The figure has two panels, both calculated for a model crystal with two polar vibrations. The transverse frequency of the first is $T_1=250$ cm⁻¹ and its longitudinal frequency is $L_1=296$ cm⁻¹; the second lies higher, from 456 to 661 cm⁻¹. The transverse dampings are $\gamma_{T1}$ and $\gamma_{T2}$, and each longitudinal damping is 1.2 times its transverse partner.

The left panel plots phase, from 0 to 0.26 rad, against frequency across the band from $T_1$ to $L_1$. Two blue curves are U-shaped: they leave the top of the panel near both band edges and have flat bottoms near 272 cm⁻¹. The solid one, for $\gamma_{T1}=1$ cm⁻¹, bottoms out at about 0.047 rad. The dashed one, for 2 cm⁻¹, lies above it. Two orange lines climb gently from left to right. The solid one, for $\gamma_{T2}=60$ cm⁻¹, has reached 0.067 rad where it passes over the solid blue trough, and it cuts the solid blue curve on either side, near 262 and 287 cm⁻¹. The dotted one, for 20 cm⁻¹, stays below both blue curves.

The right panel is a map, with $\gamma_{T1}$ running across from 0 to 4 cm⁻¹ and $\gamma_{T2}$ running up to 240 cm⁻¹. A straight black dashed line and a solid green curve rise together from the origin; towards the right, the green curve bends upwards away from the line. The region below the green curve is grey. An orange circle at (1, 20) lies inside it, and an orange square at (1, 60) lies above it.

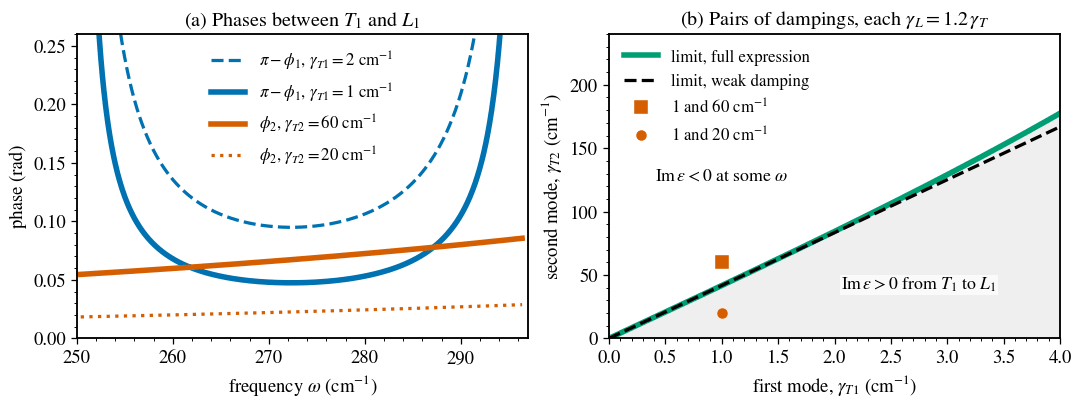

The permittivity $\varepsilon$ is a product of one factor per vibration, so the factors' phases, $\phi_1$ and $\phi_2$, add. If the sum exceeds $\pi$ here, $\mathrm{Im}\,\varepsilon$ turns negative and the crystal would feed energy to the field driving it, which no crystal in equilibrium can do. Blue is the room left by the first vibration, $\pi-\phi_1$; orange is the part taken by the second, $\phi_2$. Orange must stay below blue.

Compare the two blue troughs: their height follows $\gamma_{T1}$ in proportion. The orange height likewise follows $\gamma_{T2}$, nearly. Shrinking the solid orange line until it just fits under the solid blue trough therefore gives the limit

$$\gamma_{T2}\approx 60\times\frac{0.047}{0.067}\approx 42\ \text{cm}^{-1}$$

for $\gamma_{T1}=1$ cm⁻¹. In general, $\gamma_{T2}$ may reach about $42\,\gamma_{T1}$. This rule guards only the band from $T_1$ to $L_1$; other frequencies need their own test.

Now take dampings of 2 and 60 cm⁻¹. The limit is 84 cm⁻¹, so the pair passes, and the left panel agrees: solid orange never reaches dashed blue.

Then try 4 and 172 cm⁻¹. The proportional rule allows only 168. But at such large damping, the second vibration's phase grows more slowly than its damping. Place the pair at the right edge of the map and let the green curve decide.